# The scale length of a coaxial wire transistor from two radial functions

The scale length $\lambda$ of a wire transistor is the distance along the channel over which the most slowly decaying disturbance from source or drain falls by a factor $e$. We find it from a single mode built of two radial functions, and then compare this model with the solution for arbitrary axisymmetric end potentials.

## Premises

A semiconductor core fills $r<R$. An insulator of thickness $t_i$ surrounds it, and an equipotential gate at $R_g=R+t_i$ covers the length $0<z<L$. Both materials are uniform, linear and isotropic, with relative permittivities $\varepsilon_s$ and $\varepsilon_i$. Mobile charge is set to zero, which defines the model's subthreshold regime, and any fixed charge depends on $r$ alone. The potentials on the source plane $z=0$ and the drain plane $z=L$ are prescribed and axisymmetric.

Subtract the potential of the infinitely long wire, which accounts for the fixed charge and the gate voltage. In each material the remainder $\phi$ obeys

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{\partial^2\phi}{\partial z^2}=0 .$$

It is finite on the axis and zero on the gate. At $r=R$, both $\phi$ and $\varepsilon\,\partial\phi/\partial r$ are continuous.

## Two radial functions

Put $\phi=f(r)\,e^{\pm z/\lambda}$. With $\varepsilon(r)$ the local permittivity,

$$(\varepsilon r f')'=-\frac{\varepsilon r f}{\lambda^2}. \tag{1}$$

In each material this is Bessel's equation of order zero, solved by $J_0(r/\lambda)$ and $Y_0(r/\lambda)$.

> **Predict.** Two materials give four coefficients. How many remain once the conditions on the axis and the gate are imposed?

Two remain. In the core, $Y_0$ is excluded because it diverges on the axis. In the shell, the gate fixes the ratio of the two coefficients. With $a=R/\lambda$ and $b=R_g/\lambda$, define

$$u(x)=J_0(x)Y_0(b)-Y_0(x)J_0(b),$$

$$v(x)=-u'(x)=J_1(x)Y_0(b)-Y_1(x)J_0(b),$$

where we used $J_0'=-J_1$ and $Y_0'=-Y_1$. Since $u(b)=0$, the model is

$$f(r)=\begin{cases}A\,J_0(r/\lambda), & r\le R,\\ C\,u(r/\lambda), & R\le r\le R_g.\end{cases}$$

> **Predict.** The interface supplies two homogeneous equations for $A$ and $C$. What decides $\lambda$?

Their determinant must vanish. Continuity of $f$ and $\varepsilon f'$ reads

$$\begin{pmatrix}J_0(a)&-u(a)\\ \varepsilon_sJ_1(a)&-\varepsilon_i v(a)\end{pmatrix}\begin{pmatrix}A\\ C\end{pmatrix}=0,$$

so a nonzero solution requires

$$D=\varepsilon_sJ_1(a)\,u(a)-\varepsilon_iJ_0(a)\,v(a)=0. \tag{2}$$

Where $J_0(a)u(a)\neq0$, division gives the scale-length equation

$$\boxed{\;\varepsilon_s\frac{J_1(a)}{J_0(a)}=\varepsilon_i\,\frac{J_1(a)Y_0(b)-Y_1(a)J_0(b)}{J_0(a)Y_0(b)-Y_0(a)J_0(b)}\;} \tag{3}$$

The geometry fixes $b/a=R_g/R$, so there is one unknown. We normalise to $f(0)=1$, which gives $A=1$ and $C=J_0(a)/u(a)$.

## Equal permittivities

> **Predict.** If $\varepsilon_s=\varepsilon_i$, can $\lambda$ depend on where the interface lies?

It cannot, because the interface then drops out of Eq. (1). In the determinant, the terms containing $Y_0(b)$ cancel, and the Wronskian $J_1(x)Y_0(x)-J_0(x)Y_1(x)=2/(\pi x)$ leaves

$$D=-\frac{2\varepsilon_s}{\pi a}\,J_0(b).$$

Thus $b$ is a zero of $J_0$. The first zero, $j_{01}$ = 2.405, gives the longest decay length:

$$\lambda=\frac{R+t_i}{j_{01}}. \tag{4}$$

## A germanium wire

Take a germanium core of radius 5 nm and give it the bulk static permittivity $\varepsilon_s$ = 16.2 (compiled value at 300 K, Ioffe Institute). A model dielectric stands for the ZrO₂ shell, with an assumed thickness of 2 nm and an assumed $\varepsilon_i$ = 25. The numbers that follow belong to this model.

> **Predict.** Equation (4) would give 2.91 nm. With the shell more polarisable than the core, is $\lambda$ longer or shorter?

It is shorter. At $b=j_{01}$ the determinant equals $(\varepsilon_s-\varepsilon_i)J_0(a)J_1(a)Y_0(b)$, which is negative here. At $a=j_{01}$ it equals $\varepsilon_sJ_1(a)u(a)$, which is positive here. A root therefore lies between $\lambda=R/j_{01}$ and $\lambda=R_g/j_{01}$.

Solving Eq. (2) in this interval gives $a$ = 1.890 and $b$ = 2.646, where both sides of Eq. (3) equal 32.7. The scale length is

**$\lambda_1$ = 2.65 nm.**

The corresponding $f$ has no zero for $r<R_g$, so by Sturm's oscillation theorem it is the fundamental mode, the one with the largest $\lambda$. For any insulator, the absence of a zero in the core requires $a<j_{01}$. No choice of shell can therefore bring $\lambda_1$ below $R/j_{01}$ = 2.08 nm.

The plot below shows $\lambda_1$ from Eq. (2) as the shell permittivity varies, with $R$ = 5 nm, $t_i$ = 2 nm and $\varepsilon_s$ = 16.2 held fixed. The curve crosses the value of Eq. (4) at $\varepsilon_i=\varepsilon_s$. A less polarisable shell lengthens $\lambda_1$ considerably, whereas a more polarisable one brings diminishing gains as $\lambda_1$ approaches the bound $R/j_{01}$.

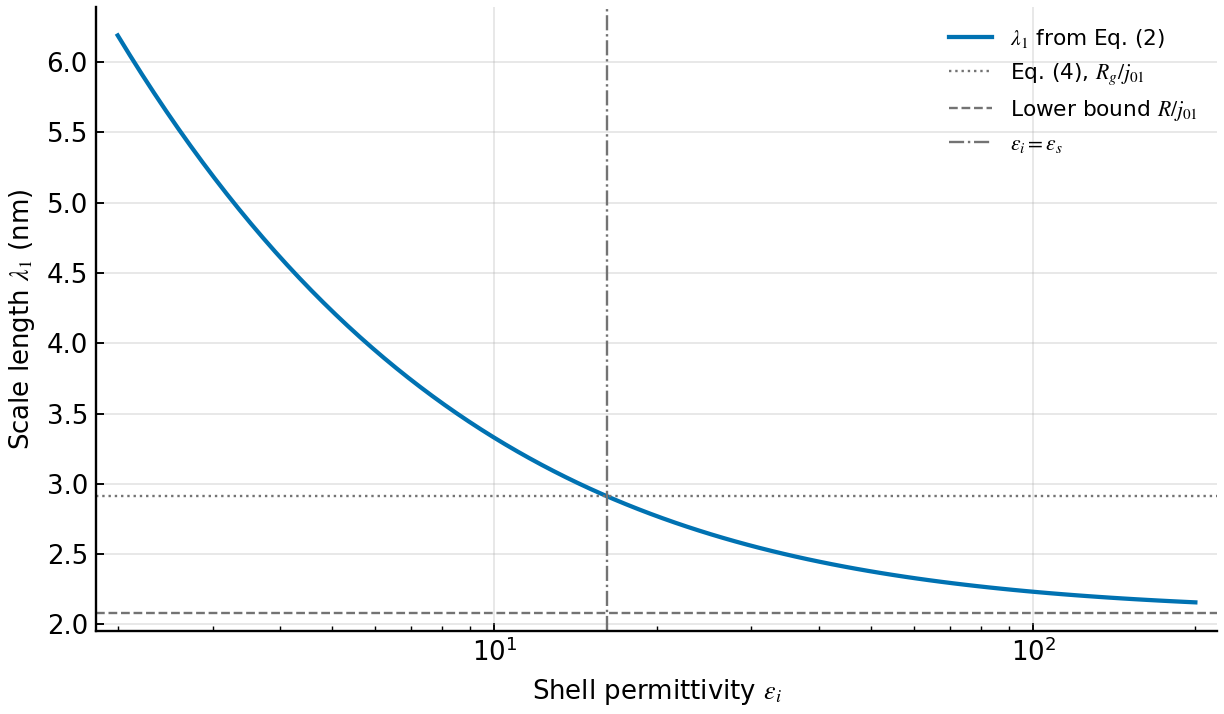

## The one-mode channel

Let the end planes carry the potentials $U_sf(r)$ and $U_df(r)$. Combining the two exponentials gives

$$\phi=f(r)\,\frac{U_s\sinh[(L-z)/\lambda]+U_d\sinh(z/\lambda)}{\sinh(L/\lambda)}. \tag{5}$$

This satisfies Laplace's equation and every boundary and interface condition, so for these end potentials the one-mode model is exact.

> **Predict.** In a long channel, does the drain's influence on the midpoint fall as $e^{-L/\lambda}$ or as $e^{-L/2\lambda}$?

The midpoint is $L/2$ from the drain, so the second is right. Equation (5) gives

$$\phi(0,L/2)=\frac{U_s+U_d}{2\cosh(L/2\lambda)}. \tag{6}$$

## Comparison with the general solution

Equation (1), with its boundary and interface conditions, is a Sturm–Liouville problem. Multiplying it by $f$ and integrating gives $\lambda^{-2}\int\varepsilon rf^2dr=\int\varepsilon rf'^2dr>0$, so every $\lambda$ is real. Here and below, radial integrals run from $0$ to $R_g$. Every mode has the two-function form used above, so the roots $\lambda_1>\lambda_2>\dots$ of Eq. (2) exhaust the axisymmetric modes.

By the Sturm–Liouville theorem, the modes $f_n$ are complete and orthogonal with weight $\varepsilon r$. The general solution is therefore a sum of terms of the form (5), with amplitudes found by projecting the end potentials on each $f_n$.

> **Predict.** If the shape of the drain potential changes, do the decay lengths change, or the amplitudes?

The amplitudes change, since Eq. (2) contains nothing about the end planes.

As an example, assume that raising the drain by $\delta V$ adds $w(r)\,\delta V$ to the drain plane, with $w=1$ in the core and $w=\ln(R_g/r)/\ln(R_g/R)$ in the shell. Write $w=\sum_nc_nf_n$. Equation (1) and an integration by parts give

$$\int\varepsilon r\,wf_n\,dr=\lambda_n^2\int\varepsilon r\,w'f_n'\,dr=\frac{\varepsilon_i\lambda_n^2J_0(a_n)}{\ln(R_g/R)}.$$

For the norm, use $\int xZ^2dx=\tfrac12x^2(Z^2+Z'^2)$, valid for any solution $Z$ of Bessel's equation of order zero. With the matching conditions and $v(b)=2/(\pi b)$, it gives $\int\varepsilon rf_n^2dr=\lambda_n^2M_n/2$, where

$$M_n=(\varepsilon_s-\varepsilon_i)\,a_n^2\left[J_0^2(a_n)-\frac{\varepsilon_s}{\varepsilon_i}J_1^2(a_n)\right]+\frac{4\varepsilon_iC_n^2}{\pi^2}.$$

Dividing the overlap by the norm gives $c_n$. Applying Eq. (6) to each mode then gives the drain's coupling to the midpoint, $\eta=\delta\phi(0,L/2)/\delta V$:

$$c_n=\frac{2\varepsilon_iJ_0(a_n)}{M_n\ln(R_g/R)},\qquad \eta=\sum_n\frac{c_n}{2\cosh(L/2\lambda_n)}. \tag{7}$$

The first three modes of the model wire are:

| $n$ | $a_n$ | $\lambda_n$ (nm) | $c_n$ |
|---|---|---|---|
| 1 | 1.890 | 2.65 | 1.61 |
| 2 | 3.979 | 1.26 | −0.881 |
| 3 | 6.044 | 0.827 | 0.284 |

> **Predict.** Does the first term of Eq. (7) lie above or below the sum of three, and how does the gap change with $L$?

At the lengths below it lies above, because $c_2$ is negative and the second term outweighs the third. The gap closes as $L$ grows.

| $L$ (nm) | $\eta$, one mode | $\eta$, three modes | Excess of one mode (%) |
|---|---|---|---|
| 10 | 0.2384 | 0.2226 | 7.1 |
| 20 | 0.03683 | 0.03652 | 0.84 |
| 30 | 0.005567 | 0.005562 | 0.10 |

For large $L$, the ratio of the $n$th term to the first falls as $\exp[-\tfrac12L(1/\lambda_n-1/\lambda_1)]$. The general solution thus tends to the one-mode result, $\eta\to c_1e^{-L/2\lambda_1}$. In this limit, each tenfold reduction of the drain coupling takes an extra gate length of $2\lambda_1\ln10$, which is 12.2 nm for the model wire.